## Structure factor and spinodal of a diblock copolymer melt

### Premises and conventions

A melt of volume $V$ contains $n$ identical linear chains. Each chain has $N$ segments of volume $v$, so that $V=nNv$. The first $fN$ segments are of type A and the remaining $(1-f)N$ are of type B, with $0<f<1$. Write $h=1-f$. Five premises define the model.

1. The contour is continuous: the segment label $s$ runs from 0 to $N$.
2. Without interactions the chains are independent and Gaussian. Both blocks have the same statistical segment length $b$, so the vector between segments $s$ and $s'$ is Gaussian with mean square length $b^2|s-s'|$.
3. The melt is incompressible: the local volume fractions obey $\phi_A(\mathbf r)+\phi_B(\mathbf r)=1$.
4. Unlike segments interact through the energy $\frac{\chi}{v}\int\phi_A\phi_B\,d^3r$. All energies are in units of the thermal energy.
5. The random-phase approximation (RPA) holds: to first order, the chains respond as independent Gaussian chains to the sum of the external field and the mean field of the other segments.

The volume is a periodic box, and the Fourier convention is
$$\phi(\mathbf q)=\int\phi(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d^3r,\qquad \phi(\mathbf r)=\frac1V\sum_{\mathbf q}\phi(\mathbf q)e^{i\mathbf q\cdot\mathbf r}.$$
For $\mathbf q\neq0$ the structure factors of the homogeneous melt are the dimensionless quantities
$$S_{KL}(q)=\frac{\langle\phi_K(\mathbf q)\phi_L(-\mathbf q)\rangle}{vV},\qquad K,L\in\{A,B\}.$$
Incompressibility gives $\phi_B(\mathbf q)=-\phi_A(\mathbf q)$ for $\mathbf q\ne0$. Hence $S_{AA}=S_{BB}=-S_{AB}\equiv S$, and one function describes the interacting melt.

### Correlations of independent chains

For independent chains the density is a sum over chains,
$$\phi_K(\mathbf q)=v\sum_{j=1}^n\int_K ds\,e^{-i\mathbf q\cdot\mathbf R_j(s)}.$$
The position of each chain is uniformly distributed over the box, so products of terms from two different chains average to zero at $\mathbf q\ne0$. The $n$ terms from single chains remain:
$$S^0_{KL}=\frac{v^2n}{vV}\int_K ds\int_L ds'\,\big\langle e^{-i\mathbf q\cdot[\mathbf R(s)-\mathbf R(s')]}\big\rangle .$$
The component of $\mathbf R(s)-\mathbf R(s')$ along $\mathbf q$ is Gaussian with variance $b^2|s-s'|/3$. The average of the phase factor is therefore $\exp(-q^2b^2|s-s'|/6)$. Define
$$R_g^2=\frac{Nb^2}{6},\qquad x=q^2R_g^2,\qquad u=\frac sN .$$
Since $v^2n/(vV)=1/N$, and the two contour integrals supply $N^2$,
$$S^0_{KL}=N g_{KL},\qquad g_{KL}=\int_K du\int_L du'\,e^{-x|u-u'|}.$$

For the A block, the two orderings of $u$ and $u'$ contribute equally:
$$g_{AA}=2\int_0^f du\int_0^u du'\,e^{-x(u-u')}=\frac2x\int_0^f(1-e^{-xu})\,du=\frac{2}{x^2}\left(fx+e^{-fx}-1\right).$$
This is the Debye function of a block, denoted $g(f,x)$. The same integral over a contour of length $h$ gives $g_{BB}=g(h,x)$. For the cross term $u'>u$ throughout, and the integral factorises:
$$g_{AB}=\int_0^f e^{xu}du\int_f^1e^{-xu'}du'=\frac{(1-e^{-fx})(1-e^{-hx})}{x^2}.$$
Integration over the whole chain in both variables gives
$$g_{AA}+g_{BB}+2g_{AB}=g(1,x)=\frac2{x^2}(x+e^{-x}-1),$$
so that $g_{AB}=\frac12[g(1,x)-g(f,x)-g(h,x)]$.

### The matrix of correlations can be inverted

For a real function $w(u)$ on $[0,1]$ define the quadratic form
$$Q_x[w]=\int_0^1\!\!du\int_0^1\!\!du'\,w(u)w(u')e^{-x|u-u'|}.$$
The Fourier transform of $e^{-x|t|}$ is $2x/(x^2+k^2)$. With $\hat w(k)=\int_0^1w(u)e^{-iku}du$ this gives
$$Q_x[w]=\frac1\pi\int_{-\infty}^{\infty}\frac{x}{x^2+k^2}\,|\hat w(k)|^2\,dk .$$
Hence $Q_x[w]>0$ for $x>0$ whenever $w$ is not zero almost everywhere. Let $w$ equal $a$ on the A block and $c$ on the B block. Then
$$Q_x[w]=a^2g_{AA}+2ac\,g_{AB}+c^2g_{BB},$$
which is positive unless $a=c=0$. The matrix $g_{KL}$ is therefore positive definite, and
$$\Delta\equiv g_{AA}g_{BB}-g_{AB}^2>0 .$$

### Linear response

Let weak fields $U_A(\mathbf r)$ and $U_B(\mathbf r)$ act on the segments. They add the energy
$$H'=\frac1v\sum_L\int U_L\phi_L\,d^3r=\frac1{vV}\sum_L\sum_{\mathbf q'}U_L(\mathbf q')\phi_L(-\mathbf q').$$
To first order in $H'$, the Boltzmann factor changes the average of $\phi_K(\mathbf q)$, which vanishes without the field at $\mathbf q\ne0$, by $-\langle\phi_K(\mathbf q)H'\rangle$. Translation invariance retains the term $\mathbf q'=\mathbf q$, so
$$\delta\phi_K(\mathbf q)=-\sum_LS_{KL}(q)U_L(\mathbf q).$$
For independent chains the same relation holds with $S^0_{KL}$. For the incompressible melt, the relations between the $S_{KL}$ reduce it to
$$\psi\equiv\delta\phi_A=-S\,(U_A-U_B). \tag{1}$$

### The random-phase approximation

The functional derivative of the interaction energy with respect to $\phi_A$, multiplied by $v$, is the mean potential on an A segment. It equals $\chi\phi_B$. A B segment feels $\chi\phi_A$. A further potential $\xi(\mathbf r)$, common to both types, maintains incompressibility. At $\mathbf q\neq0$ the total fields are
$$U_A^{\rm t}=U_A+\chi\,\delta\phi_B+\xi,\qquad U_B^{\rm t}=U_B+\chi\,\delta\phi_A+\xi .$$
By premise 5, the independent-chain response applies to these fields. Let $P$ be the inverse of the matrix $S^0$. Then
$$U_K^{\rm t}=-\sum_LP_{KL}\,\delta\phi_L .$$
Insert $\delta\phi_A=\psi$ and $\delta\phi_B=-\psi$, and subtract the B equation from the A equation. The potential $\xi$ cancels:
$$U_A-U_B-2\chi\psi=-(P_{AA}+P_{BB}-2P_{AB})\,\psi .$$
Solving for the external field gives
$$U_A-U_B=-(P_{AA}+P_{BB}-2P_{AB}-2\chi)\,\psi .$$
Comparison with (1) identifies the bracket as $1/S$. The inverse of the two-by-two matrix $S^0=Ng$ has the elements
$$P_{AA}=\frac{g_{BB}}{N\Delta},\qquad P_{BB}=\frac{g_{AA}}{N\Delta},\qquad P_{AB}=-\frac{g_{AB}}{N\Delta}.$$
Their combination contains $g_{AA}+g_{BB}+2g_{AB}=g(1,x)$. The structure factor is therefore
$$\boxed{\;\frac1{S(q)}=\frac{F(x,f)}N-2\chi,\qquad F(x,f)=\frac{g(1,x)}{g(f,x)\,g(h,x)-\frac14\left[g(1,x)-g(f,x)-g(h,x)\right]^2}\;}$$
Exchanging $f$ and $h$ leaves $F$ unchanged.

### Why the instability has a finite wavelength

Two limits fix the behaviour of $F$ at the ends of the $q$ axis. For small $x$,
$$g_{AA}=f^2\left(1-\tfrac13fx+\dots\right),\quad g_{BB}=h^2\left(1-\tfrac13hx+\dots\right),\quad g_{AB}=fh\left(1-\tfrac12x+\dots\right).$$
The terms of order zero cancel in $\Delta$. The next order is $f^2h^2(-\frac13+1)x=\frac23f^2h^2x$. Since $g(1,x)\to1$,
$$xF\to\frac{3}{2f^2h^2}\qquad(x\to0).$$
For large $x$, $xg_{AA}\to2f$, $xg_{BB}\to2h$, $xg(1,x)\to2$ and $xg_{AB}\to0$, whence
$$\frac Fx\to\frac1{2fh}\qquad(x\to\infty).$$
Thus $F$ diverges at both ends. It is continuous and positive in between, so it attains its minimum at some finite $x^*>0$.

The quadratic form also yields bounds at every $x$. Take $w_\lambda=1-\lambda$ on the A block and $-\lambda$ on the B block. Then
$$Q_x[w_\lambda]=g_{AA}-2\lambda(g_{AA}+g_{AB})+\lambda^2g(1,x).$$
Its minimum lies at $\lambda=(g_{AA}+g_{AB})/g(1,x)$ and has the value
$$\min_\lambda Q_x[w_\lambda]=g_{AA}-\frac{(g_{AA}+g_{AB})^2}{g(1,x)}=\frac{\Delta}{g(1,x)}=\frac1F .$$
In the Fourier form of $xQ_x$ the weight is $x^2/(x^2+k^2)$, which increases with $x$ for $k\ne0$. In $Q_x/x$ it is $1/(x^2+k^2)$, which decreases. These monotonic trends hold for each $\lambda$ and pass to the minimum over $\lambda$. Consequently $x/F$ increases and $1/(xF)$ decreases: **$F/x$ is a decreasing function of $x$, and $xF$ is an increasing one.** With the two limits,
$$F>\frac{x}{2fh},\qquad F>\frac{3}{2f^2h^2x}\qquad\text{for all }x>0. \tag{2}$$

### The spinodal

Equation (1) is the condition for a minimum, under the external field, of the quadratic free energy
$$\mathcal A=\frac1{2vV}\sum_{\mathbf q\ne0}\frac{|\psi(\mathbf q)|^2}{S(q)} .$$
Indeed, adding the field energy $\frac1{vV}\sum_{\mathbf q\ne0}[U_A(\mathbf q)-U_B(\mathbf q)]\psi(-\mathbf q)$ and differentiating with respect to $\psi(-\mathbf q)$ gives $\psi/S+U_A-U_B=0$. The homogeneous melt is stable against every small composition wave if $1/S(q)>0$ for all $q$. Since
$$\frac{N}{S(q)}=F(x,f)-2\chi N,$$
stability is first lost where $F$ is smallest:
$$\boxed{\;(\chi N)_s=\tfrac12F(x^*,f),\qquad q^*=\frac{\sqrt{x^*}}{R_g},\qquad D^*=\frac{2\pi}{q^*}=\frac{2\pi R_g}{\sqrt{x^*}}\;}$$
Here $D^*$ is the wavelength of the critical composition wave. The value of $x^*$ depends on $f$ but not on $\chi$ or $N$. Below the spinodal, the peak height is
$$S(q^*)=\frac{N}{2[(\chi N)_s-\chi N]},$$
which diverges as $\chi N$ approaches $(\chi N)_s$ from below.

### The symmetric diblock

For $f=\frac12$, $g_{AA}=g_{BB}$, so $\Delta=(g_{AA}-g_{AB})(g_{AA}+g_{AB})$ and $g(1,x)=2(g_{AA}+g_{AB})$. One factor cancels:
$$F\left(x,\tfrac12\right)=\frac2{g_{AA}-g_{AB}}=\frac{2x^2}{d(x)},\qquad d(x)=x-3+4e^{-x/2}-e^{-x}.$$
The derivative of $F$ vanishes where $2d=xd'$. Since $d'=(1-e^{-x/2})^2$, the condition is
$$2\left(x-3+4e^{-x/2}-e^{-x}\right)=x\left(1-e^{-x/2}\right)^2 .$$

This equation has one positive solution. To see this, set $k(x)=xd'-2d$, for which $k(0)=0$ and
$$k'(x)=xd''-d'=(1-e^{-x/2})\left[(1+x)e^{-x/2}-1\right].$$
The square bracket vanishes at $x=0$, rises until $x=1$, then falls towards $-1$. It changes sign once, from positive to negative. Hence $k$ first rises from zero and then falls without limit, crossing zero once. Because $F'=-2xk/d^2$, this crossing is the minimum of $F$.

Numerical solution gives $x^*=$ 3.7852. Therefore $(\chi N)_s=$ 10.495, $q^*R_g=$ 1.946 and $D^*/R_g=$ 3.23.

### Illustration: a contact-hole template

Consider a PS-*b*-PMMA template in which the minority block A is PMMA, with $f=$ 0.3. The melt is represented by the model defined above. The interaction parameter $\chi=$ 0.04 and the common segment length $b=$ 0.65 nm are assumed. The lengths and chain sizes below are therefore results of the model.

**Locating the minimum.** At the trial point $x=4$, $F=$ 29.27. The minimum cannot exceed this value, so the bounds (2) confine $x^*$ to
$$\frac{3}{2f^2h^2F(4,f)}<x^*<2fh\,F(4,f),$$
that is, between 1.16 and 12.3. Numerical minimisation within this interval gives
$$x^*=4.039,\qquad F(x^*,f)=29.27.$$

The monotonic functions provide a check on the whole interval. Between two neighbouring grid points $a<c$, they imply $F(x)\ge(x/c)F(c)$ and $F(x)\ge(a/x)F(a)$. Multiplication gives
$$F(x)\ge\sqrt{\frac ac\,F(a)F(c)} .$$
Divide the interval into equal steps of $\ln x$, with $c/a=$ 1.0607. At every grid point, $F$ is at least the minimum found. Hence no value of $F$ at any $x>0$ can lie more than 2.9 percent below it.

**Spinodal.** The result for this composition is
$$(\chi N)_s=14.63,\qquad q^*R_g=2.010,\qquad \frac{D^*}{R_g}=3.126.$$
This spinodal lies above that of the symmetric diblock. At the assumed $\chi$, the chain length at the spinodal is $N_s=(\chi N)_s/\chi=$ 366 segments.

The fraction $f$ of A segments is varied in the figure, and $F(x,f)$ is minimised over $x$ anew at each composition; the resulting $(\chi N)_s$ depends on no other parameter. The curve is lowest for the symmetric diblock, where it touches the horizontal line at $\chi N=$ 10.49, and rises towards unequal block lengths on both sides. Below the curve the homogeneous melt is stable against small composition waves, and above it the melt is unstable.

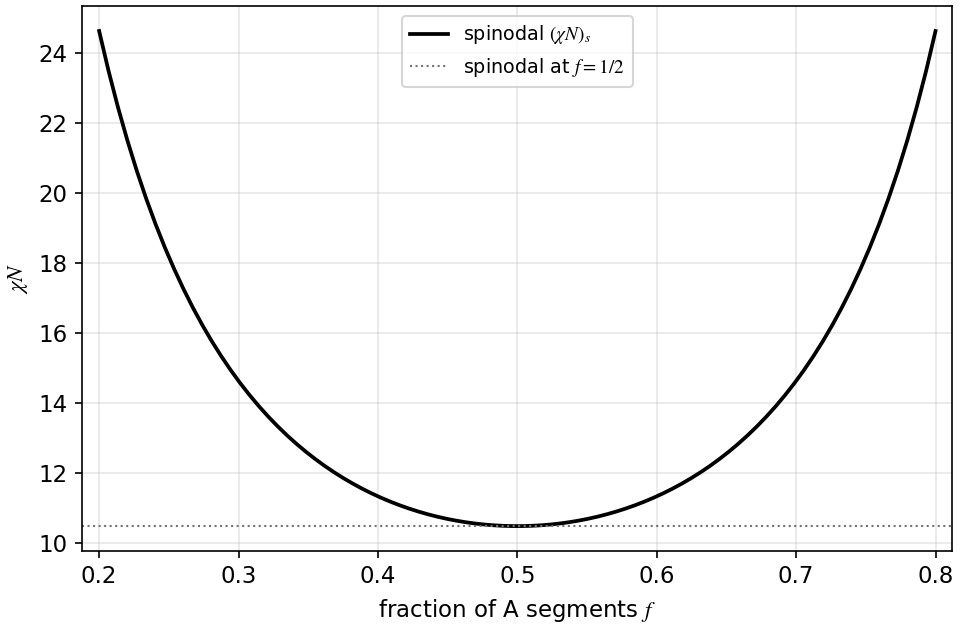

**Length scale.** With $R_g=b\sqrt{N_s/6}$ and $N_s=F(x^*,f)/(2\chi)$, the critical wavelength is
$$D_s=2\pi b\sqrt{\frac{F(x^*,f)}{12\,\chi\,x^*}} .$$
Here $R_g=$ 5.08 nm and $D_s=$ 15.9 nm. At fixed $f$ and $b$, the wavelength at the spinodal scales as $\chi^{-1/2}$: halving it requires four times the value of $\chi$.

To convert this wavelength into hole dimensions, assume a hexagonal array of A cylinders whose shortest reciprocal-lattice vectors have length $q^*$. The quadratic theory fixes the length $q^*$ but not the arrangement of wave directions, so the array is an additional geometric premise. Its centre-to-centre distance $a_h$ follows from $q^*=4\pi/(\sqrt3a_h)$:
$$a_h=\frac{2D_s}{\sqrt3}=18.3\ \text{nm}.$$
If the cylinders contain all A segments and no B segments, their area fraction is $f$. One cylinder occupies a cell of area $\frac{\sqrt3}{2}a_h^2$, so its diameter $d_h$ satisfies
$$\frac{\pi d_h^2}{4}=f\,\frac{\sqrt3}{2}a_h^2,\qquad d_h=a_h\sqrt{\frac{2\sqrt3f}{\pi}}=10.5\ \text{nm}.$$

**A shorter chain.** For $N=$ 300 and the same $\chi$, $\chi N=$ 12, which is below the spinodal. The homogeneous melt is stable against small composition waves, with peak height $S(q^*)=$ 56.9. Relative to the melt with $\chi=0$, the peak is enhanced by the factor
$$\frac{1}{1-\chi N/(\chi N)_s}=5.55.$$
For this composition and the assumed $\chi$, a chain must exceed $N_s$ before the homogeneous melt becomes unstable at $q^*$.